\section*{Premises and conventions}

I want the germanium fraction $x$ of a $\mathrm{Si}_{1-x}\mathrm{Ge}_x$ layer that grows selectively in the windows of a mask, as a function of the open fraction $f$, the share of the wafer area that the windows occupy. I take $0<f\le 1$, where $f=1$ is a blanket wafer, and I understand $f=0$ as a limit. By loading I mean the dependence of the growth on $f$ at a fixed gas supply.

Silicon comes from dichlorosilane, $\mathrm{SiH_2Cl_2}$, and germanium from germane, $\mathrm{GeH_4}$. The index $i=\mathrm{Si},\mathrm{Ge}$ labels both an element and its precursor. Concentrations are numbers of molecules per volume, related to partial pressures by the ideal gas law $p_i=C_ik_{\mathrm B}T$. The wafer surface is the plane $z=0$, the gas fills $z>0$, and I count a flux as positive when it is directed towards the wafer. My model consists of five premises.

\begin{enumerate}
\item \emph{Transport.} The gas is isothermal and in a steady state. Both precursors are dilute in a carrier and cross a stagnant film of thickness $\delta$ by Fick diffusion, with constant coefficients $D_i$ and without reacting in the gas. At $z=\delta$ a reservoir holds the concentrations at values $C_i^g>0$. Neither these values nor $\delta$ nor the temperature depend on position or on the pattern.

\item \emph{Pattern.} Mask and windows form a periodic pattern in the plane $z=0$, which I treat as flat and stationary. The mask consumes neither precursor and passes no adsorbed species to the windows.

\item \emph{Kinetics.} At each point of a window, element $i$ is incorporated irreversibly with the flux $k_iC_i$, where $C_i$ is the concentration of its precursor just above that point. Each consumed molecule gives one atom to the solid. The rate constants $k_i$ are positive and finite, and they are independent of the other precursor, of reaction products, of $x$ and of $f$. This is what I mean by independent first-order incorporation.

\item \emph{Solid.} Incorporated atoms stay in place, with no segregation, interdiffusion or etching. The solid has $N$ atoms per volume, independent of $x$.

\item \emph{Fine pattern.} Each concentration at $z=0$ has the same value above the windows and above the mask.
\end{enumerate}

I first derive the composition from all five premises. I then drop the fifth for a pattern of stripes and bound the change that this makes.

\section*{Transport through the film}

By premise 1 the diffusive flux of each precursor has zero divergence. With constant $D_i$ this gives
\begin{equation}
\nabla^2C_i=0\quad(0<z<\delta),\qquad C_i\big|_{z=\delta}=C_i^g .
\label{eq:laplace}
\end{equation}
I average this equation over one cell of the pattern at fixed height and call the averaged concentration $\bar C_i(z)$. The lateral second derivatives integrate to differences of first derivatives on opposite edges of the cell, and these cancel by periodicity. What remains is $\mathrm d^2\bar C_i/\mathrm dz^2=0$, so the averaged profile is linear:
\begin{equation}
\bar C_i(z)=C_i^s+\left(C_i^g-C_i^s\right)\frac{z}{\delta},\qquad C_i^s\equiv\bar C_i(0).
\label{eq:profile}
\end{equation}
Fick's law gives the flux along $+z$ as $-D_i\,\partial C_i/\partial z$. The mean flux towards the wafer, per unit of total wafer area, is therefore
\begin{equation}
\Phi_i=D_i\frac{\mathrm d\bar C_i}{\mathrm dz}=h_i\left(C_i^g-C_i^s\right),\qquad h_i\equiv\frac{D_i}{\delta}.
\label{eq:supply}
\end{equation}
This defines the mass-transfer coefficient $h_i$, which has the dimension of a velocity, as $k_i$ has.

\section*{Balance at the surface}

Let $J_i$ be the mean incorporation flux per unit of window area. A cell of area $A$ receives $A\Phi_i$ molecules per unit time. By premise 2 they are consumed on the window area $fA$, at the rate $fAJ_i$. In the steady state the two rates are equal, so
\begin{equation}
h_i\left(C_i^g-C_i^s\right)=fJ_i .
\label{eq:balance}
\end{equation}
The factor $f$ enters here because supply is counted over the whole cell and consumption over its open part.

By premise 5 the concentration above a window equals the cell average $C_i^s$, and premise 3 then gives $J_i=k_iC_i^s$. I insert this into Eq.~\eqref{eq:balance} and collect the terms in $C_i^s$, which gives $(h_i+fk_i)C_i^s=h_iC_i^g$. Division by $h_i$ yields
\begin{equation}
C_i^s=\frac{C_i^g}{1+fa_i},\qquad a_i\equiv\frac{k_i}{h_i}=\frac{k_i\delta}{D_i}.
\label{eq:surface}
\end{equation}
The pure number $a_i$ is the Damk\"ohler number of precursor $i$ on a blanket wafer. On a patterned wafer it appears multiplied by $f$, and the precursor is depleted at the surface by the fraction $fa_i/(1+fa_i)$ of its reservoir concentration. The incorporation flux is
\begin{equation}
J_i=\frac{k_iC_i^g}{1+fa_i}=\frac{C_i^g}{1/k_i+f/h_i}.
\label{eq:flux}
\end{equation}
Premise 3 keeps the equations for the two elements uncoupled, so Eq.~\eqref{eq:flux} holds for each with its own $k_i$ and $h_i$.

\section*{The composition}

In a time $\Delta t$ a unit of window area gains $J_{\mathrm{Ge}}\Delta t$ germanium atoms and $J_{\mathrm{Si}}\Delta t$ silicon atoms. By premise 4 these atoms make up the new layer, so
\begin{equation}
x=\frac{J_{\mathrm{Ge}}}{J_{\mathrm{Si}}+J_{\mathrm{Ge}}},\qquad
r\equiv\frac{x}{1-x}=\frac{J_{\mathrm{Ge}}}{J_{\mathrm{Si}}}.
\label{eq:ratio}
\end{equation}
The atomic ratio $r$ increases with $x$ and determines it through $x=r/(1+r)$. Substituting Eq.~\eqref{eq:flux} for both fluxes, I get
\begin{equation}
r=\frac{k_{\mathrm{Ge}}C_{\mathrm{Ge}}^g}{k_{\mathrm{Si}}C_{\mathrm{Si}}^g}\,
\frac{1+fa_{\mathrm{Si}}}{1+fa_{\mathrm{Ge}}}.
\label{eq:rgas}
\end{equation}
As $f\to0$ the second factor tends to 1, since both surface concentrations tend to their reservoir values. I call the composition in this limit $x_0$:
\begin{equation}
r_0\equiv\frac{x_0}{1-x_0}=\frac{k_{\mathrm{Ge}}}{k_{\mathrm{Si}}}\,g,\qquad
g\equiv\frac{C_{\mathrm{Ge}}^g}{C_{\mathrm{Si}}^g}=\frac{p_{\mathrm{Ge}}}{p_{\mathrm{Si}}}.
\label{eq:r0}
\end{equation}
Here the $p_i$ are the partial pressures in the reservoir. Since $r_0$ is positive and finite, $0<x_0<1$. Using Eq.~\eqref{eq:r0} for the first factor of Eq.~\eqref{eq:rgas} gives the loading law,
\begin{equation}
\boxed{\;\frac{x}{1-x}=\frac{x_0}{1-x_0}\,
\frac{1+fk_{\mathrm{Si}}/h_{\mathrm{Si}}}{1+fk_{\mathrm{Ge}}/h_{\mathrm{Ge}}}\;}
\label{eq:main}
\end{equation}
It holds under premises 1 to 5 for every open fraction, with the reservoir concentrations kept fixed as $f$ varies.

\section*{Sign and size of the shift}

To solve for $x$, I put Eq.~\eqref{eq:main} into $x=r/(1+r)$ and multiply numerator and denominator by $(1-x_0)(1+fa_{\mathrm{Ge}})$. The numerator becomes $x_0(1+fa_{\mathrm{Si}})$, and the denominator becomes
\begin{equation}
(1-x_0)(1+fa_{\mathrm{Ge}})+x_0(1+fa_{\mathrm{Si}})=1+fb,\qquad
b\equiv(1-x_0)\,a_{\mathrm{Ge}}+x_0\,a_{\mathrm{Si}}.
\label{eq:b}
\end{equation}
Hence $x=x_0(1+fa_{\mathrm{Si}})/(1+fb)$. Subtracting $x_0$ leaves $x_0f(a_{\mathrm{Si}}-b)/(1+fb)$, and the definition of $b$ gives $a_{\mathrm{Si}}-b=-(1-x_0)(a_{\mathrm{Ge}}-a_{\mathrm{Si}})$. The composition shift is therefore
\begin{equation}
x-x_0=-x_0(1-x_0)\,\frac{f\,(a_{\mathrm{Ge}}-a_{\mathrm{Si}})}{1+fb}.
\label{eq:shift}
\end{equation}
The derivative of $f/(1+fb)$ with respect to $f$ is $1/(1+fb)^2$, so
\begin{equation}
\frac{\mathrm dx}{\mathrm df}=-x_0(1-x_0)\,\frac{a_{\mathrm{Ge}}-a_{\mathrm{Si}}}{(1+fb)^2}.
\label{eq:slope}
\end{equation}
Because $b>0$, the slope keeps one sign over the whole range of $f$. If $a_{\mathrm{Ge}}>a_{\mathrm{Si}}$, germane is the more strongly depleted precursor, and the layer becomes poorer in germanium as the open fraction grows. A patterned wafer is then richer in germanium than a blanket wafer in the same gas. If $a_{\mathrm{Ge}}<a_{\mathrm{Si}}$, both statements are reversed. In either case the magnitude of the slope is largest at $f\to0$ and falls as $f$ increases.

\section*{The loading-free condition}

I evaluate Eq.~\eqref{eq:shift} at two open fractions $f_1$ and $f_2$ and subtract. On the common denominator the terms $f_1f_2b$ cancel, which leaves
\begin{equation}
x(f_2)-x(f_1)=-x_0(1-x_0)\,
\frac{(a_{\mathrm{Ge}}-a_{\mathrm{Si}})(f_2-f_1)}{(1+f_1b)(1+f_2b)}.
\label{eq:two}
\end{equation}
For $f_1\ne f_2$ every factor other than $a_{\mathrm{Ge}}-a_{\mathrm{Si}}$ is finite and different from zero. The two compositions are thus equal if and only if
\begin{equation}
\frac{k_{\mathrm{Si}}}{h_{\mathrm{Si}}}=\frac{k_{\mathrm{Ge}}}{h_{\mathrm{Ge}}}.
\label{eq:free}
\end{equation}
When this holds, Eq.~\eqref{eq:main} gives $x=x_0$ for every $f$. Equal compositions at two different open fractions therefore imply equal compositions at all of them. The condition places no limit on the size of the depletion: it requires that both precursors be depleted by the same fraction.

With $h_i=D_i/\delta$ the film thickness cancels from Eq.~\eqref{eq:free}, which becomes $k_{\mathrm{Ge}}/k_{\mathrm{Si}}=D_{\mathrm{Ge}}/D_{\mathrm{Si}}$. The reservoir concentrations do not appear in it either. Within my premises, then, I cannot reach the loading-free condition by changing the gas ratio or the film thickness. A thinner film does reduce the magnitude of $x-x_0$, because Eq.~\eqref{eq:main} contains $f$ and $\delta$ through the product $f\delta$, so that halving $\delta$ has the same effect as halving $f$.

I can also express the condition through the limit of fast surface reactions. Letting both $k_i$ tend to infinity at fixed $f>0$ in Eq.~\eqref{eq:flux} gives $J_i\to h_iC_i^g/f$, and the atomic ratio tends to
\begin{equation}
r_\infty=\frac{h_{\mathrm{Ge}}}{h_{\mathrm{Si}}}\,g=r_0\,\frac{a_{\mathrm{Si}}}{a_{\mathrm{Ge}}}.
\label{eq:rinf}
\end{equation}
Replacing $r_0a_{\mathrm{Si}}$ by $r_\infty a_{\mathrm{Ge}}$ in the numerator of Eq.~\eqref{eq:main}, I find
\begin{equation}
r=\frac{r_0+fa_{\mathrm{Ge}}\,r_\infty}{1+fa_{\mathrm{Ge}}}.
\label{eq:mean}
\end{equation}
The atomic ratio is a weighted mean of the value $r_0$ set by the surface reactions and the value $r_\infty$ set by transport, and opening more area moves weight to the second. Equation~\eqref{eq:free} is the statement that these two values coincide.

\section*{Growth rate and transfer between patterns}

By premise 4 the layer in a window thickens at the rate $v=(J_{\mathrm{Si}}+J_{\mathrm{Ge}})/N$. I write $v_0$ for its limit at $f\to0$. In that limit the two fluxes are $(1-x_0)Nv_0$ and $x_0Nv_0$, so Eq.~\eqref{eq:flux} gives
\begin{equation}
\frac{v}{v_0}=\frac{1-x_0}{1+fa_{\mathrm{Si}}}+\frac{x_0}{1+fa_{\mathrm{Ge}}},\qquad
v_0=\frac{k_{\mathrm{Si}}C_{\mathrm{Si}}^g+k_{\mathrm{Ge}}C_{\mathrm{Ge}}^g}{N}.
\label{eq:rate}
\end{equation}
Both terms decrease with $f$. If the two Damk\"ohler numbers have a common value $a$, then $v=v_0/(1+fa)$, so a loading-free composition still comes with a growth rate that depends on the pattern.

To obtain a target composition $x_t$ at a given open fraction, I solve Eq.~\eqref{eq:rgas} for the gas ratio:
\begin{equation}
g(f)=\frac{x_t}{1-x_t}\,\frac{k_{\mathrm{Si}}}{k_{\mathrm{Ge}}}\,
\frac{1+fa_{\mathrm{Ge}}}{1+fa_{\mathrm{Si}}}.
\label{eq:gas}
\end{equation}
Suppose the gas has been set to give $x_t$ at $f_1$ and is then used unchanged at $f_2$. Dividing Eq.~\eqref{eq:main} at $f_2$ by the same equation at $f_1$ removes $x_0$ and gives
\begin{equation}
\frac{x(f_2)}{1-x(f_2)}=M\,\frac{x_t}{1-x_t},\qquad
M\equiv\frac{(1+f_2a_{\mathrm{Si}})(1+f_1a_{\mathrm{Ge}})}{(1+f_1a_{\mathrm{Si}})(1+f_2a_{\mathrm{Ge}})}.
\label{eq:transfer}
\end{equation}
Since $r$ is proportional to $g$, dividing the gas ratio by $M$ restores the target, and this correction is the same for every $x_t$. To restore the growth rate as well, I must restore each flux separately. By Eq.~\eqref{eq:flux} that means multiplying each $C_i^g$ by $(1+f_2a_i)/(1+f_1a_i)$.

For a fixed gas and $a_{\mathrm{Ge}}\ne a_{\mathrm{Si}}$ I can also ask which open fraction produces a given composition. Equation~\eqref{eq:main} reads $r(1+fa_{\mathrm{Ge}})=r_0(1+fa_{\mathrm{Si}})$, which is linear in $f$, so
\begin{equation}
f=\frac{r_0-r}{r\,a_{\mathrm{Ge}}-r_0\,a_{\mathrm{Si}}}
\label{eq:inverse}
\end{equation}
for compositions between $x_0$ and $x(1)$. Because $x(f)$ is monotonic, this turns an interval of allowed compositions into an interval of allowed open fractions.

\section*{A bound in place of the fine-pattern premise}

I now keep premises 1 to 4 and let the surface concentration vary along the wafer. The windows are parallel stripes of pitch $L$, one of which occupies $|y|<fL/2$. I treat one precursor at a time and drop its index. The local flux into the surface, $j(y)=D\,\partial C/\partial z$ at $z=0$, vanishes on the mask. The problem is periodic and symmetric under $y\to-y$, so I expand
\begin{equation}
j(y)=j_0+\sum_{n\ge1}j_n\cos q_ny,\qquad q_n=\frac{2\pi n}{L}.
\label{eq:fourier}
\end{equation}
The solution of Eq.~\eqref{eq:laplace} that carries this flux is
\begin{equation}
C(y,z)=C^g-\frac{j_0(\delta-z)}{D}
-\sum_{n\ge1}\frac{j_n\sinh q_n(\delta-z)}{Dq_n\cosh q_n\delta}\cos q_ny .
\label{eq:field}
\end{equation}
Each term is harmonic, every term after $C^g$ vanishes at $z=\delta$, and $D\,\partial C/\partial z$ at $z=0$ returns Eq.~\eqref{eq:fourier}. Inside a window premise 3 requires $C(y,0)=j(y)/k$, that is,
\begin{equation}
\frac{j(y)}{k}+\frac{j_0}{h}+\sum_{n\ge1}\frac{\tanh q_n\delta}{Dq_n}\,j_n\cos q_ny=C^g .
\label{eq:window}
\end{equation}

Let angle brackets denote the average over a window, so that $J=\langle j\rangle$. An even periodic function $u$ that vanishes on the mask has the Fourier coefficients $u_0=f\langle u\rangle$ and $u_n=2f\langle u\cos q_ny\rangle$. I multiply Eq.~\eqref{eq:window} by such a function and average over the window. The result is
\begin{equation}
B(u,j)=C^g\langle u\rangle,
\label{eq:weak}
\end{equation}
where
\begin{equation}
B(u,w)\equiv\frac{\langle uw\rangle}{k}+\frac{f}{h}\langle u\rangle\langle w\rangle
+\sum_{n\ge1}\frac{\tanh q_n\delta}{2fDq_n}\,u_nw_n .
\label{eq:form}
\end{equation}
The form $B$ is symmetric and positive definite, since its coefficients are all positive.

For an upper bound on $J$ I choose $u=j$, which gives $B(j,j)=C^gJ$ and hence $J>0$. Dropping the non-negative sum in Eq.~\eqref{eq:form} and using $\langle j^2\rangle\ge J^2$, I get $C^gJ\ge J^2(1/k+f/h)$. Thus $J\le J^*$, where $J^*$ is the fine-pattern flux of Eq.~\eqref{eq:flux}.

For a lower bound I choose $u=\chi$, the function equal to 1 in the windows and 0 on the mask, for which $B(\chi,j)=C^g$. The Cauchy--Schwarz inequality for $B$ gives
\begin{equation}
(C^g)^2=B(\chi,j)^2\le B(\chi,\chi)\,B(j,j)=B(\chi,\chi)\,C^gJ ,
\label{eq:cs}
\end{equation}
so $J\ge C^g/B(\chi,\chi)$. Integration over the window gives $\chi_n=2\sin(n\pi f)/(n\pi)$, and with this
\begin{equation}
B(\chi,\chi)=\frac1k+\frac fh+\frac{\ell}{D},\qquad
\ell\equiv\frac{L}{\pi^3f}\sum_{n\ge1}\frac{\sin^2(n\pi f)}{n^3}\tanh q_n\delta .
\label{eq:ell}
\end{equation}
I use $\tanh q_n\delta\le1$ and $\sin^2(n\pi f)\le|\sin(n\pi f)|\le n\pi f$, together with $\sum_{n\ge1}n^{-2}=\pi^2/6$. These give $\ell\le L/6$ for every $f$. Since $1/k+f/h\ge1/k$, the term $\ell/D$ is at most $kL/(6D)$ times the sum of the other two terms of $B(\chi,\chi)$. With the index restored, the two bounds are
\begin{equation}
\frac{J_i^*}{1+\eta_i}\le J_i\le J_i^*,\qquad \eta_i\equiv\frac{k_iL}{6D_i}.
\label{eq:bounds}
\end{equation}

Equation~\eqref{eq:ratio} with these mean fluxes gives the composition of all the material deposited in a window. Writing $r^*$ and $x^*$ for the values from Eq.~\eqref{eq:main}, I conclude that $r^*/(1+\eta_{\mathrm{Ge}})\le r\le r^*(1+\eta_{\mathrm{Si}})$. As $\ln(1+\eta)\le\eta$, the logarithms of $r$ and $r^*$ differ by at most the larger $\eta_i$. Finally $\mathrm dx/\mathrm d\ln r=x(1-x)\le1/4$, so the mean value theorem gives
\begin{equation}
|x-x^*|\le\tfrac14\max\left(\eta_{\mathrm{Si}},\eta_{\mathrm{Ge}}\right).
\label{eq:error}
\end{equation}
Equation~\eqref{eq:main} is therefore the limit of the stripe problem when both $k_iL/D_i$ tend to zero, and the limit is uniform in $f$.

\section*{Numerical illustration}

I take the target $\mathrm{Si}_{0.8}\mathrm{Ge}_{0.2}$, grown from dichlorosilane and germane on a wafer with 10 percent open area, so that $x_t=0.2$ and $f=0.1$. The windows are stripes of pitch 0.1 mm, the temperature is 1000 K, and the dichlorosilane pressure in the reservoir is 40 Pa. The following are assumed parameters of the model: $k_{\mathrm{Si}}=0.5$ cm/s, $k_{\mathrm{Ge}}=15$ cm/s, $D_{\mathrm{Si}}=20$ cm$^2$/s, $D_{\mathrm{Ge}}=30$ cm$^2$/s, $\delta=1$ cm and $N=50$ nm$^{-3}$. All the results below belong to this model.

The mass-transfer coefficients are $h_{\mathrm{Si}}=20$ cm/s and $h_{\mathrm{Ge}}=30$ cm/s, which give $a_{\mathrm{Si}}=0.025$ and $a_{\mathrm{Ge}}=0.500$. The loading-free condition would require $k_{\mathrm{Ge}}=0.75$ cm/s. The assumed value is larger, so $x$ falls as $f$ rises.

Equation~\eqref{eq:gas} gives the gas ratio $g=0.00873$, or a germane pressure of 0.349 Pa. At the surface of the patterned wafer, germane is depleted by 4.8 percent and dichlorosilane by 0.25 percent. From Eq.~\eqref{eq:r0} I find $x_0=0.2075$, and Eq.~\eqref{eq:shift} gives the shift $x-x_0=-0.0075$. Keeping this gas fixed, I evaluate Eqs.~\eqref{eq:surface}, \eqref{eq:main} and \eqref{eq:rate} at four open fractions.

\begin{center}
\begin{tabular}{ccccc}
\hline
$f$ & $C_{\mathrm{Si}}^s/C_{\mathrm{Si}}^g$ & $C_{\mathrm{Ge}}^s/C_{\mathrm{Ge}}^g$ & $x$ & $v$ (nm/s)\\
\hline
$\to0$ & 1 & 1 & 0.2075 & 0.366\\
0.1 & 0.9975 & 0.9524 & 0.2000 & 0.361\\
$1/2$ & 0.9877 & 0.8000 & 0.1750 & 0.347\\
1 & 0.9756 & 0.6667 & 0.1518 & 0.333\\
\hline
\end{tabular}
\end{center}

At $f=0.1$ the slope from Eq.~\eqref{eq:slope} is $\mathrm dx/\mathrm df=-0.0722$. If I allow $x$ to depart from its target by 0.005 in either direction, Eq.~\eqref{eq:inverse} admits open fractions from 0.033 to 0.171. For the given pitch, Eq.~\eqref{eq:error} limits the change in $x$ from dropping premise 5 to 0.00021, less than a tenth of the magnitude of the shift $x-x_0$.

If I instead set the gas to give $x_t$ on a blanket wafer, Eq.~\eqref{eq:gas} calls for a germane pressure of 0.488 Pa. Carrying that gas to the patterned wafer, with $f_1=1$ and $f_2=0.1$ in Eq.~\eqref{eq:transfer}, gives $M=1.397$ and a germanium fraction of 0.259 in place of 0.2. To recover the target at the same dichlorosilane pressure, I must lower the germane pressure by 28.4 percent, to 0.349 Pa.

How far does the composition drift when a gas set for one open fraction is used at another? I plot $x(f)$ from Eq.~\eqref{eq:main} with $a_{\mathrm{Si}}=0.025$ and $a_{\mathrm{Ge}}=0.500$ for the two fixed gases: the one set at $f=0.1$ falls to $x=0.152$ on a blanket wafer, and the one set at $f=1$ rises to $x=0.259$ on the patterned wafer. Each meets the target only where it was set, whereas with the loading-free value $k_{\mathrm{Ge}}=0.75$ cm/s a gas set once gives $x_t=0.2$ at every open fraction.

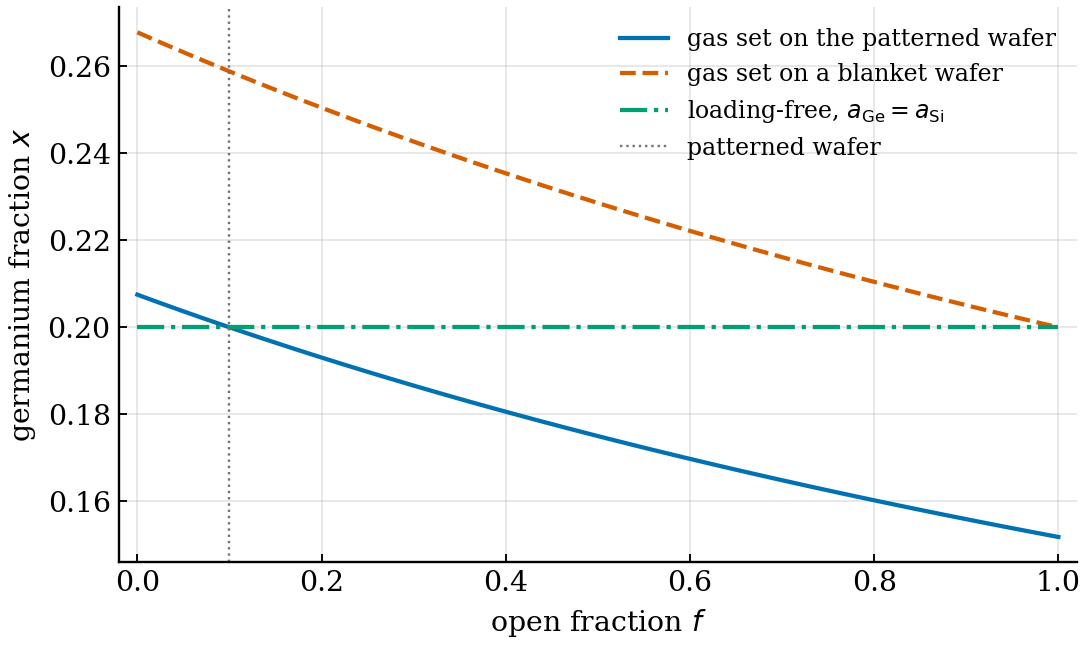

